\section*{Incorporated fraction of an adsorbed P reservoir on SiGe}

\subsection*{1. Premises and balance}

A P adlayer of areal density $N_0$ covers a SiGe surface when the P supply is shut off. Growth from SiH$_4$ and GeH$_4$ then proceeds at constant velocity $v$. Let $t$ be the time since shut-off and $z=vt$ the thickness grown. Premises:
\begin{itemize}
\item The crystal forming at the surface takes up the concentration $C=N/\lambda$, with a constant length $\lambda$.
\item The adlayer desorbs at the rate $k_d N$, with constant $k_d$.
\item No P arrives from the gas, and buried P does not move.
\end{itemize}
Growth by $dz$ buries $C\,dz$ atoms per area, so burial removes $vC=vN/\lambda$ per area and time:
\begin{equation}
\frac{dN}{dt}=-\left(\frac{v}{\lambda}+k_d\right)N .
\end{equation}
Division by $v$ turns time into thickness:
\begin{equation}
\frac{dN}{dz}=-\frac{N}{L},\qquad
\frac1L=\frac1\lambda+\frac{k_d}{v},\qquad
L=\frac{v\lambda}{v+k_d\lambda}.
\end{equation}
Hence $N=N_0e^{-z/L}$ and $C=(N_0/\lambda)e^{-z/L}$. The fraction finally buried, for unlimited growth, is
\begin{equation}
f=\frac1{N_0}\int_0^\infty C\,dz=\frac{L}{\lambda}=\frac{v}{v+k_d\lambda}.
\end{equation}
The remainder $1-f$ desorbs. The initial concentration $C(0)=N_0/\lambda$ contains neither $v$ nor $k_d$. At fixed $\lambda$, a change of $v$ or $k_d$ therefore scales tail length and buried dose by the same factor and leaves the peak unchanged.

\subsection*{2. Dimensional analysis}

The balance is linear in $N$, so $N_0$ drops out of $L$ and $f$. The quantities left are $v$ (length/time), $k_d$ (1/time) and $\lambda$ (length). They form one independent dimensionless group,
\begin{equation}
\beta=\frac{k_d\lambda}{v},
\end{equation}
the ratio of the desorption rate $k_d$ to the burial rate $v/\lambda$ per adatom. Dimensions alone require $L=\lambda\,\Phi(\beta)$ and $f=\Psi(\beta)$. The balance fixes both functions:
\begin{equation}
\Phi(\beta)=\Psi(\beta)=\frac1{1+\beta}.
\end{equation}

\subsection*{3. Limits and leading corrections}

Expansion in $\beta$ and in $1/\beta$ gives
\begin{align}
f&=1-\beta+\frac{\beta^2}{1+\beta} &&\text{(burial wins, }\beta\ll1),\\
f&=\frac1\beta-\frac1{\beta^2}+\frac1{\beta^2(1+\beta)} &&\text{(desorption wins, }\beta\gg1).
\end{align}
The last terms are the full remainders. Divided by $f$, they are $\beta^2$ and $1/\beta^2$. A two-term form thus has a relative error of at most 1\% for $\beta\le1/10$ or $\beta\ge10$, respectively. The same holds for $L=\lambda f$.

Setting $\beta=1$ gives the crossover value of each parameter, the other two being fixed:
\begin{equation}
v^*=k_d\lambda,\qquad \lambda^*=\frac{v}{k_d},\qquad k_d^*=\frac{v}{\lambda}.
\end{equation}
There $f=1/2$ and $L=\lambda/2$. The two-term forms of $L$ are:

\begin{center}
\begin{tabular}{lll}
Parameter & Far below crossover & Far above crossover\\ \hline
$v$ & $(v/k_d)(1-v/v^*)$ & $\lambda(1-v^*/v)$\\
$\lambda$ & $\lambda(1-\lambda/\lambda^*)$ & $\lambda^*(1-\lambda^*/\lambda)$\\
$k_d$ & $\lambda(1-k_d/k_d^*)$ & $(v/k_d)(1-k_d^*/k_d)$
\end{tabular}
\end{center}

Division by $\lambda$ gives the forms of $f$. Large $\lambda$ separates the two results: $L$ saturates at $\lambda^*$, while $f\to\lambda^*/\lambda$ falls to zero, because the concentration at the start of the tail falls as $1/\lambda$.

The local exponents join the regimes:
\begin{equation}
\frac{\partial\ln f}{\partial\ln v}=\frac{\partial\ln L}{\partial\ln v}=1-f,\qquad
\frac{\partial\ln L}{\partial\ln\lambda}=f,\qquad
\frac{\partial\ln f}{\partial\ln\lambda}=-(1-f).
\end{equation}
Each exponent has magnitude $1/2$ at the crossover.

\subsection*{4. Finite thickness}

After growth of a layer of thickness $h$, the fraction buried is
\begin{equation}
F(h)=\frac1\lambda\int_0^h e^{-z/L}\,dz=f\left(1-e^{-h/L}\right).
\end{equation}
The fraction still on the surface is $e^{-h/L}$, and the fraction desorbed is $(1-f)(1-e^{-h/L})$. The three add to 1. The limits are
\begin{align}
F&\simeq\frac h\lambda\left(1-\frac h{2L}\right) && (h\ll L),\\
F&=f-f\,e^{-h/L}\to f && (h\gg L).
\end{align}
The crossover thickness is $h=L$. Desorption enters the thin-layer form first through the correction, since the leading term $h/\lambda$ contains no $k_d$. All but 1\% of the final dose is buried at $h_b=L\ln100$.

\subsection*{5. Temperature crossover}

Let $k_d=\nu e^{-E/k_BT}$, with $\nu$, $E$, $v$ and $\lambda$ held fixed as $T$ varies. For $\nu\lambda>v$, the condition $\beta=1$ gives
\begin{equation}
T^*=\frac{E}{k_B\ln(\nu\lambda/v)},\qquad
\beta=\exp\left[\frac E{k_B}\left(\frac1{T^*}-\frac1T\right)\right].
\end{equation}
Below $T^*$ burial wins; above it desorption wins. Since $df/d\ln\beta=-\beta/(1+\beta)^2=-1/4$ at $\beta=1$,
\begin{equation}
\left.\frac{df}{dT}\right|_{T^*}=-\frac{E}{4k_BT^{*2}} .
\end{equation}
For $\nu\lambda>10v$, the crossover band $1/10<\beta<10$ lies between the temperatures $T_-$ and $T_+$ given by
\begin{equation}
\frac1{T_\mp}=\frac1{T^*}\pm\frac{k_B\ln10}{E}.
\end{equation}

\subsection*{6. Numbers for a model of growth at 650 $^\circ$C}

Conditions: $v=$ 0.2 nm/s and $N_0=$ 2 × 10¹³ cm$^{-2}$. Assumed parameters: $\lambda=$ 5 nm, $\nu=$ 10¹³ s$^{-1}$ and $E=$ 2.7 eV. All results below belong to this model. The alloy composition enters through these parameters.

\begin{itemize}
\item Desorption rate constant: $k_d=$ 0.0182 s$^{-1}$.
\item Rate ratio: $\beta=$ 0.455, on the burial side of the crossover.
\item Tail length: $L=$ 3.44 nm.
\item Fraction finally buried: $f=$ 0.687.
\item Initial concentration: $C(0)=$ 4.00 × 10¹⁹ cm$^{-3}$.
\item Final buried dose: $fN_0=$ 1.37 × 10¹³ cm$^{-2}$.
\end{itemize}

The single-parameter crossovers are $v^*=$ 0.0909 nm/s, $\lambda^*=$ 11.0 nm and $k_d^*=$ 0.0400 s$^{-1}$. The temperature crossover is at 672 $^\circ$C, where $f$ changes by −0.00877 per kelvin. Its band runs from 611 to 742 $^\circ$C.

With $T$, $\lambda$ and $k_d$ fixed, a change of growth velocity gives:

\begin{center}
\begin{tabular}{lllll}
$v$ (nm/s) & $\beta$ & $L$ (nm) & $f$ & Two-term $f$\\ \hline
0.01 & 9.09 & 0.495 & 0.0991 & 0.0979\\
0.2 & 0.455 & 3.44 & 0.687 & ---\\
2 & 0.0455 & 4.78 & 0.957 & 0.955
\end{tabular}
\end{center}

The first row uses the expansion in $1/\beta$, the last the expansion in $\beta$. Their relative errors are 0.0121 and 0.00207.

Faster growth shifts the fall of the final buried fraction to higher temperature: the crossover $f=1/2$ moves from 594 $^\circ$C at $v=$ 0.01 nm/s to 742 $^\circ$C at $v=$ 2 nm/s. The curves show $f$ against growth temperature for the three velocities of the table, with $\lambda=$ 5 nm, $\nu=$ 10¹³ s$^{-1}$ and $E=$ 2.7 eV held fixed.

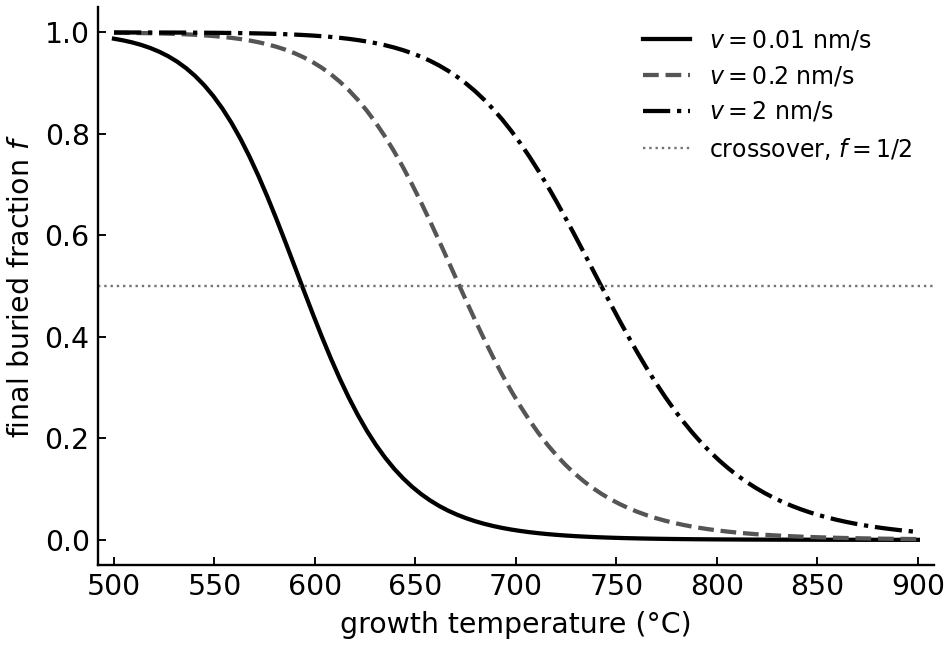

For a layer of thickness $h=$ 5 nm at the original velocity, the buried, surface and desorbed fractions are 0.527, 0.233 and 0.240. All but 1\% of the final dose is buried at $h_b=$ 15.8 nm.

Inverting $f$ gives the velocity needed for a chosen final fraction:
\begin{equation}
v=v^*\frac f{1-f}.
\end{equation}
For $f=9/10$ this is $9v^*=$ 0.819 nm/s. The desorbed fraction is then $1/10$, and the tail length is $9\lambda/10=$ 4.50 nm.